## Does a cosine pupil filter really superpose two focus-shifted images?

**Question.** My direct-write lens works at $\lambda=$ 405 nm with NA = 0.40, in a medium of refractive index 1. I multiply the pupil amplitude by

$$F(\rho)=\cos\!\left(\frac{\pi\,\mathrm{NA}^2 b\,\rho^2}{\lambda}-\frac{\phi}{2}\right),\qquad 0\le\rho\le1,$$

with $b=$ 1800 nm and $\phi=\pi/2$. Is there a smallest pupil for which I can check by hand that one exposure adds two defocused images coherently? And is $\phi$ the phase between them?

---

**Answer.** Two pupil modes suffice. The phase $\phi$ is the one between the coefficients of the two images; the local fields also bring their own phases.

### Convention

Take the time factor $e^{+i\omega t}$ and propagation toward $+z$. Let $U$ be the scalar envelope left after removing the carrier $e^{-2\pi i z/\lambda}$. In the paraxial limit, a pupil point at radius $\rho$ then acquires the defocus factor $e^{+i\alpha\rho^2z}$, with $\alpha=\pi\,\mathrm{NA}^2/\lambda$.

### The two-mode model

A single mode has an intensity independent of $z$, so it has no focus. Take instead an assumed pupil with a point at $\rho=0$ and a thin uniform ring at $\rho=1$, contributing equally on axis:

$$U_0(r,z)=\tfrac12\left[1+J\,e^{i\alpha z}\right],\qquad J=J_0(2\pi\,\mathrm{NA}\,r/\lambda).$$

On axis $|U_0|^2=\cos^2(\alpha z/2)$, with a maximum at $z=0$ that repeats every $2\lambda/\mathrm{NA}^2=$ 5060 nm.

Write $\theta=\alpha b$. The filter multiplies the two modes by $\cos(\phi/2)$ and $\cos(\theta-\phi/2)$:

$$U(r,z)=\tfrac12\left[\cos\tfrac{\phi}{2}+J\cos\!\left(\theta-\tfrac{\phi}{2}\right)e^{i\alpha z}\right].$$

Expanding each cosine into exponentials and regrouping gives

$$\boxed{U(r,z)=\tfrac12\left[e^{-i\phi/2}U_0(r,z+b)+e^{i\phi/2}U_0(r,z-b)\right]}$$

The first image is centred at $z=-b$, the second at $z=+b$.

### Numbers on axis at $z=0$

Here $\theta=$ 2.23 rad, and the filter values are 0.707 at the centre and 0.122 on the ring. Half their sum is $U(0,0)=$ 0.414.

From the double-focus side, $U_0(0,\pm b)=\cos(\theta/2)\,e^{\pm i\theta/2}$, so

$$U(0,0)=\cos\tfrac{\theta}{2}\,\cos\tfrac{\theta-\phi}{2},$$

which is again 0.414. The intensity is 0.172, whereas adding the intensities of the two weighted images would give 0.0961. The difference is their interference term.

At this point the second contribution leads the first by $\phi-\theta=$ −38°, not by $\phi=90°$.

$\phi$ runs through a full turn in the plot of the two-mode intensity on axis at $z=0$, with $\lambda=$ 405 nm, NA = 0.40 and $b=$ 1800 nm held fixed. The coherent intensity peaks at $\phi=\theta=$ 128°, where the two contributions are in phase, and not at $\phi=0$. It swings above and below the sum of the two separate intensities, which does not depend on $\phi$.

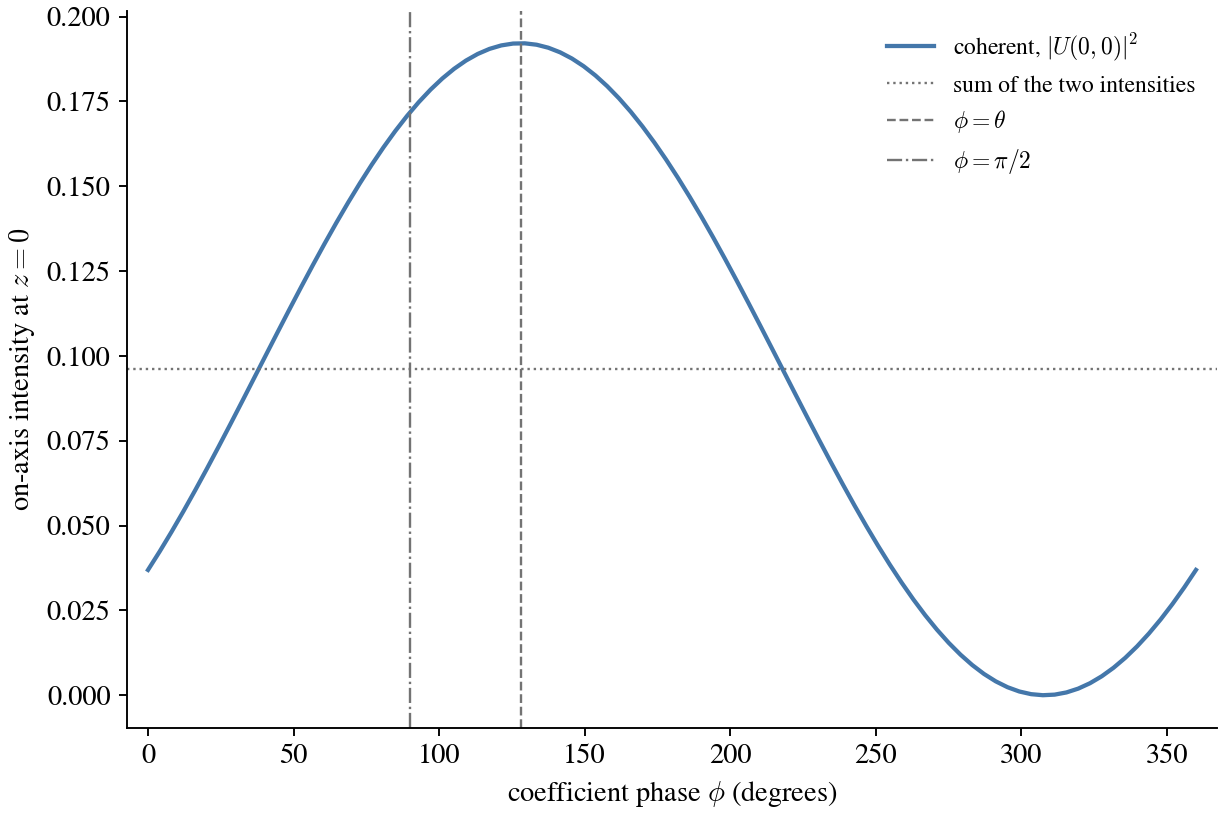

### Comparison with the general statement

For any pupil amplitude $A(\boldsymbol\rho)$,

$$U_0(\mathbf r,z)=\int A(\boldsymbol\rho)\,e^{-2\pi i\,\mathrm{NA}\,\boldsymbol\rho\cdot\mathbf r/\lambda}\,e^{i\alpha\rho^2z}\,d^2\rho .$$

At every pupil point,

$$F(\rho)\,e^{i\alpha\rho^2z}=\tfrac12\left[e^{-i\phi/2}e^{i\alpha\rho^2(z+b)}+e^{i\phi/2}e^{i\alpha\rho^2(z-b)}\right].$$

Integrating gives the boxed formula with $r$ replaced by $\mathbf r$. The model is the case in which $A$ lives on two radii.

For a uniformly filled pupil normalised to $U_0(0,0)=1$, setting $s=\rho^2$ gives

$$U_0(0,z)=\int_0^1e^{i\alpha sz}\,ds=e^{i\alpha z/2}\,\frac{\sin(\alpha z/2)}{\alpha z/2}.$$

Hence

$$|U(0,0)|^2=\left[\frac{\sin(\theta/2)}{\theta/2}\right]^2\cos^2\frac{\theta-\phi}{2},$$

or 0.579. The filled pupil changes the strength of each image at $z=0$, but the interference factor $\cos^2[(\theta-\phi)/2]$ is the same as in the two-mode model.